# Appendix: Inferring a trap-free accumulation layer from its depth profile

## Premises and readings

A polycrystalline silicon film occupies $x\ge 0$, with the gate insulator at $x<0$ and the interface at $x=0$. A positive gate voltage draws electrons to the interface. The traps at the grain boundaries are passivated and are taken to hold no charge. The fixed background charge is set to zero, the film is taken as semi-infinite, and all quantities are uniform in the plane of the film. The electrons are classical and obey Boltzmann statistics at one temperature $T$.

Conventions: $q>0$ is the elementary charge, $n(x)$ is the electron density per volume, $n_s=n(0)$, $\psi(x)$ is the electrostatic potential with $\psi_s=\psi(0)$, and $\varepsilon=\varepsilon_r\varepsilon_0$ is the static permittivity of the film. The sheet density is $N=\int_0^\infty n\,dx$, and $Q=qN$ is the magnitude of the sheet charge.

The readings below were made for this exercise and are rounded to three figures. They have the form of an electron density profile taken at five depths.

| Reading $i$ | Depth $x_i$ (nm) | Density $n_i$ (cm⁻³) |
|---|---|---|
| 1 | 1 | 1.80 × 10¹⁸ |
| 2 | 2 | 1.15 × 10¹⁸ |
| 3 | 4 | 6.29 × 10¹⁷ |
| 4 | 7 | 3.08 × 10¹⁷ |
| 5 | 12 | 1.44 × 10¹⁷ |

Each density carries an independent relative standard uncertainty $r$ of 2 %, which includes the rounding. The depths are first taken as free of error. The temperature is 300 K with a standard uncertainty of 2 K, independent of the density errors.

**Problem.** Infer the surface density $n_s$, the depth that contains half of the electrons, the sheet density $N$ and the relative permittivity $\varepsilon_r$, each with its uncertainty.

## The profile as a straight line

Boltzmann statistics and Poisson's equation for a charge density $-qn$ read

$$n=n_s\exp\!\left[\frac{q(\psi-\psi_s)}{kT}\right],\qquad \frac{d^2\psi}{dx^2}=\frac{qn}{\varepsilon}.$$

The first relation gives $qn\,\psi'=kT\,n'$, where a prime denotes $d/dx$. Multiplying Poisson's equation by $2\psi'$ therefore gives

$$\frac{d}{dx}(\psi')^2=\frac{2qn\psi'}{\varepsilon}=\frac{2kT}{\varepsilon}\frac{dn}{dx}.$$

Deep in the film both the field and the density vanish, so the constant of integration is zero:

$$(\psi')^2=\frac{2kTn}{\varepsilon}.$$

The density falls with depth, which selects the negative root for $\psi'$. Then

$$\frac{dn}{dx}=\frac{qn}{kT}\psi'=-q\sqrt{\frac{2}{\varepsilon kT}}\;n^{3/2},$$

$$\frac{d}{dx}n^{-1/2}=-\frac12 n^{-3/2}\frac{dn}{dx}=\frac{q}{\sqrt{2\varepsilon kT}}.$$

The right-hand side is constant, so $n^{-1/2}$ is linear in $x$. Its integral is

$$n(x)=\frac{n_s}{(1+x/a)^2},\qquad a=\sqrt{\frac{2\varepsilon kT}{q^2n_s}}.$$

The number of electrons per area between the interface and a depth $d$ is

$$\int_0^d n\,dx=n_sa\,\frac{d}{a+d}.$$

For $d\to\infty$ this gives $N=n_sa$. For $d=a$ it gives $N/2$, so $a$ is the half-charge depth that the problem asks for. The sheet charge follows as

$$Q=qn_sa=\sqrt{2\varepsilon kTn_s},\qquad a=\frac{2\varepsilon kT}{qQ}.$$

## Inversion

Let $n_0$ = 1 × 10¹⁸ cm⁻³ be a fixed reference density, and define $w_i=n_i/n_0$. The straight line in dimensionless form is

$$\sqrt{\frac{n_0}{n(x)}}=b+mx,\qquad b=\sqrt{\frac{n_0}{n_s}},\qquad m=\frac{b}{a}=q\sqrt{\frac{n_0}{2\varepsilon kT}}.$$

The intercept carries the surface density. The slope contains the permittivity and the temperature but no quantity that depends on the gate voltage. Solving for the unknowns gives

$$n_s=\frac{n_0}{b^2},\qquad a=\frac bm,\qquad N=\frac{n_0}{bm},\qquad \varepsilon_r=\frac{q^2n_0}{2\varepsilon_0kTm^2}.$$

A small relative error $\delta_i$ of $n_i$ changes the ordinate $w_i^{-1/2}$ by $-\tfrac12w_i^{-1/2}\delta_i$. The ordinates thus have equal relative uncertainties, and each deviation from the line is to be divided by its ordinate. The weighted sum of squares to be minimised is

$$\Sigma(b,m)=\sum_i\left[\sqrt{w_i}\,(b+mx_i)-1\right]^2.$$

With the sums

$$S_k=\sum_i w_ix_i^k,\qquad T_k=\sum_i\sqrt{w_i}\,x_i^k,\qquad D=S_0S_2-S_1^2,$$

the conditions $\partial\Sigma/\partial b=0$ and $\partial\Sigma/\partial m=0$ become

$$bS_0+mS_1=T_0,\qquad bS_1+mS_2=T_1,$$

and their solution is

$$b=\frac{S_2T_0-S_1T_1}{D},\qquad m=\frac{S_0T_1-S_1T_0}{D}.$$

The readings give $b$ = 0.5774 and $m$ = 0.1728 nm⁻¹.

The deviation of a reading from the fitted line, in units of its standard uncertainty, is to first order

$$z_i=\frac{2}{r}\left[\sqrt{w_i}\,(b+mx_i)-1\right].$$

In the order of the table the five values are 0.64, -1.03, 0.60, -0.84 and 0.59. Their squares add up to $\chi^2$ = 2.88. In the linearised fit the residuals are the errors $\delta_i/2$ projected onto the space orthogonal to the two fitted directions. That space has dimension $5-2=3$, so the expected value of $\chi^2$ is 3. The value found lies below it, and the scatter gives no reason to enlarge $r$.

The plot below shows the ordinates $\sqrt{n_0/n_i}$ of the five readings against depth, together with the fitted line $b+mx$, for $n_0$ = 1 × 10¹⁸ cm⁻³. The readings lie close to the line at all five depths, and its continuation to the interface at $x=0$ gives the intercept $b$ = 0.577.

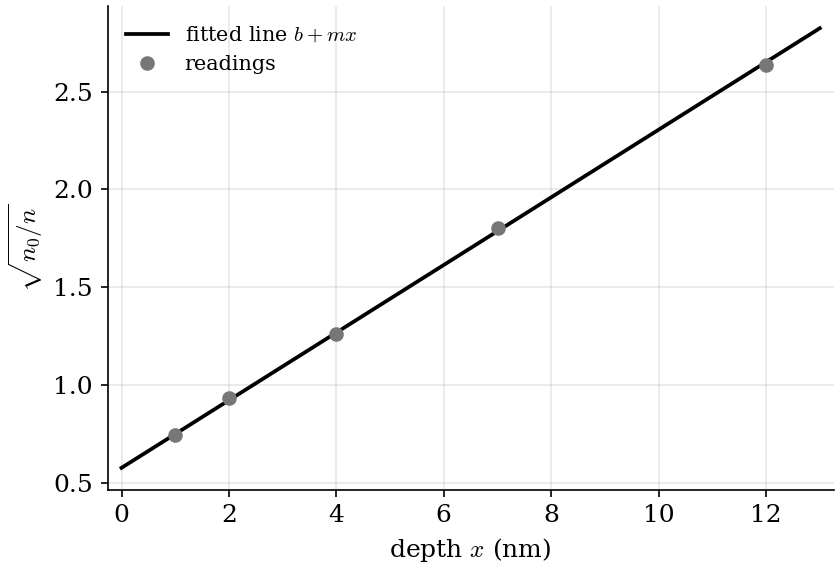

## How the density errors carry through

Let the true densities obey the model, and let each reading be multiplied by $1+\delta_i$, with independent $\delta_i$ of mean zero and standard deviation $r$. At the true parameters the bracket in $\Sigma$ equals $\delta_i/2$ to first order. The errors of the fitted parameters then minimise

$$\sum_i\left[\sqrt{w_i}\,(\delta b+x_i\,\delta m)+\frac{\delta_i}{2}\right]^2,$$

which gives

$$\begin{pmatrix}\delta b\\ \delta m\end{pmatrix}=-\frac12M^{-1}\sum_i\sqrt{w_i}\begin{pmatrix}1\\ x_i\end{pmatrix}\delta_i,\qquad M=\begin{pmatrix}S_0&S_1\\ S_1&S_2\end{pmatrix}.$$

Averaging the products of these errors leaves one factor $M$ between two factors $M^{-1}$. The covariance matrix of $(b,m)$ is therefore $(r^2/4)M^{-1}$. To this order the readings may replace the true densities in $M$. The relative variances and the relative covariance are

$$u_b^2=\frac{r^2S_2}{4Db^2},\qquad u_m^2=\frac{r^2S_0}{4Dm^2},\qquad c=-\frac{r^2S_1}{4Dbm}.$$

The logarithms of the inferred quantities are linear in $\ln b$, $\ln m$ and $\ln T$. With $u_T$ the relative uncertainty of the temperature, this yields

$$u^2(n_s)=4u_b^2,\qquad u^2(a)=u_b^2+u_m^2-2c,$$

$$u^2(N)=u_b^2+u_m^2+2c,\qquad u^2(\varepsilon_r)=4u_m^2+u_T^2.$$

All depths are positive, so $S_1>0$ and $c<0$. The errors of the intercept and the slope are thus negatively correlated. Their covariance raises the relative variance of the quotient $a=b/m$ and lowers that of the product $bm$ that determines $N$.

## Inferred parameters

| Quantity | Value | Relative standard uncertainty (%) |
|---|---|---|
| Surface density $n_s$ (cm⁻³) | 3.00 × 10¹⁸ | 2.5 |
| Half-charge depth $a$ (nm) | 3.34 | 2.2 |
| Sheet density $N$ (cm⁻²) | 1.00 × 10¹² | 0.90 |
| Relative permittivity $\varepsilon_r$ | 11.7 | 2.4 |

The sheet density has a smaller relative uncertainty than either of its factors $n_s$ and $a$. The corresponding sheet charge is $Q$ = 1.61 × 10⁻⁷ C cm⁻².

The compiled static dielectric constant of silicon is 11.7 at 300 K (Ioffe Institute). The inferred $\varepsilon_r$ differs from it by less than one standard uncertainty, so the slope of the readings is consistent with this value.

The field at the interface on the film side points into the film. Its magnitude follows from $a$ and $T$ without the permittivity:

$$E_s=\sqrt{\frac{2kTn_s}{\varepsilon}}=\frac{2kT}{qa}.$$

Its value is 1.55 × 10⁵ V cm⁻¹.

The fraction of electrons beyond the deepest reading is $a/(a+x_5)$, or 22 %. This part of $N$ comes from the fitted profile and is not covered by the readings.

## Errors common to all readings

A common error does not average out over the five readings. The formulas for $b$ and $m$ give its effect without linearisation.

**Density scale.** If every $n_i$ is multiplied by $\lambda$, then $S_k$ is multiplied by $\lambda$ and $T_k$ by $\sqrt\lambda$. Both $b$ and $m$ are multiplied by $\lambda^{-1/2}$. Hence $n_s$, $N$ and $\varepsilon_r$ are multiplied by $\lambda$, while $a$ is unchanged.

**Depth scale.** If every $x_i$ is multiplied by $\mu$, then $b$ is unchanged and $m$ is divided by $\mu$. Hence $a$ and $N$ are multiplied by $\mu$, $\varepsilon_r$ is multiplied by $\mu^2$, and $n_s$ is unchanged.

**Depth origin.** If a length $d<a$ is added to every $x_i$, the weights and the slope are unchanged, and the intercept becomes $b-md$. The inferred quantities become

$$a\to a-d,\qquad n_s\to\frac{n_s}{(1-d/a)^2},\qquad N\to\frac{N}{1-d/a},\qquad \varepsilon_r\to\varepsilon_r.$$

For an origin error of $d$ = 0.2 nm, chosen for the exercise, $a$ falls by 6.0 %, $n_s$ rises by 13 % and $N$ rises by 6.4 %. Each change exceeds the standard uncertainty that the density errors give to the same quantity. The permittivity does not respond to the shift, so its agreement with the compiled value does not test the position of the interface.